# Tunnelling action and crossover temperature

For a particle tunnelling below the top of a barrier, the depth $D$ is an energy, while the action $A$ is an area in phase space. In the one-dimensional, frictionless model of an inverted parabola, the two are proportional. Their ratio fixes a temperature.

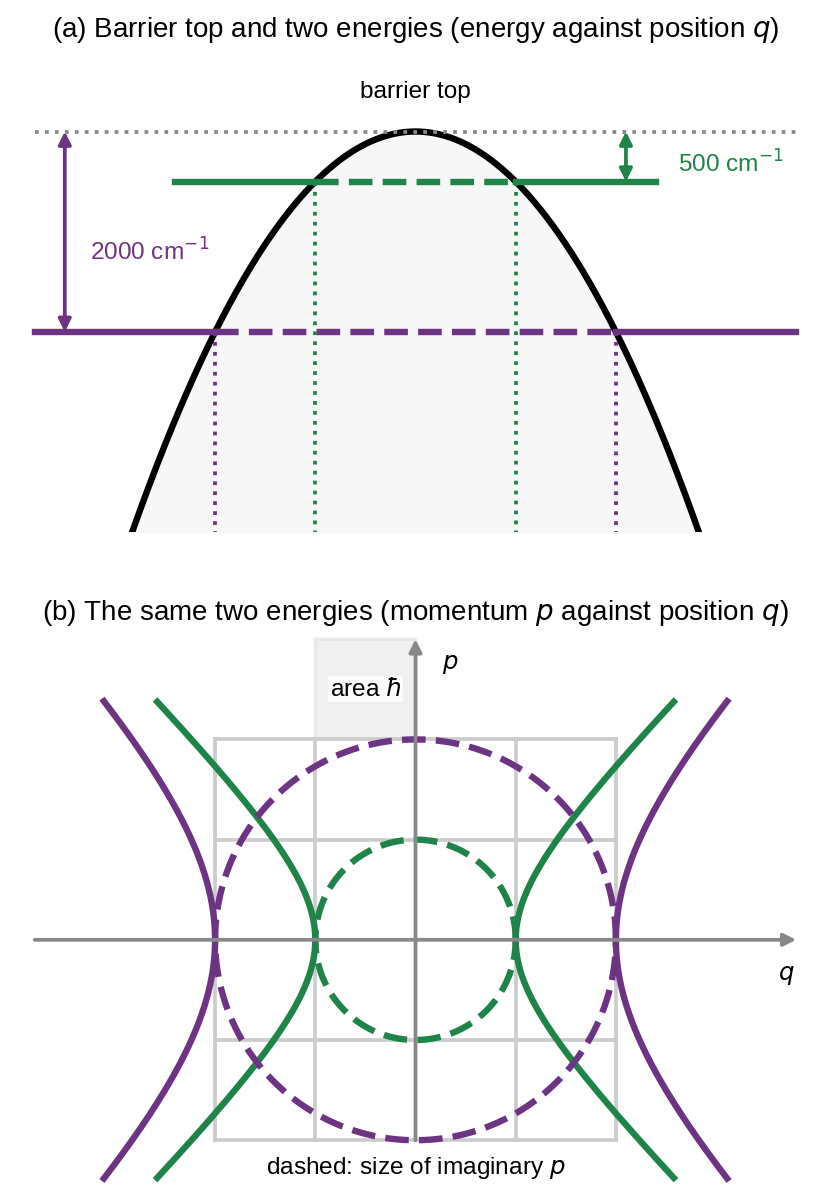

## From depth to area

The dotted verticals in (a) mark the turning points, where the solid hyperbolas in (b) meet the $q$ axis. Between these points $p$ is imaginary, and its magnitude traces the dashed circle. Position and momentum are scaled so that each grid square has area $\hbar$.

The green circle has a radius of one square side, so $A=\pi\hbar$ at the depth marked in green. Measuring the purple radius in the same way shows that its area has grown by the same factor as the depth in (a), although the barrier's width has grown only by the square root of that factor. The parabola's transmission probability below the top is exactly

$$P=\frac{1}{1+e^{A/\hbar}},$$

which gives about 4% for the green energy. Deeper down, $P\approx e^{-A/\hbar}$, an exponential in $D$.

## From area to temperature

The Boltzmann factor also varies exponentially with depth, but in the opposite direction: it favours lower energies by $e^{D/k_BT}$. The two exponentials cancel at the crossover temperature $T_c$, where

$$k_BT_c=\frac{D}{A/\hbar}.$$

The green pair gives $500/\pi\approx159\ \mathrm{cm^{-1}}$, or $T_c\approx229$ K; the purple pair gives the same value. A drawing without a temperature axis thus contains a temperature.

Above $T_c$, the thermally averaged tunnelling rate of the parabola is finite; as $T$ falls to $T_c$, it diverges, because the parabola has no bottom. For a real barrier the rate stays finite, but near and below $T_c$ it depends on the shape of the whole barrier as well as the curvature at its top.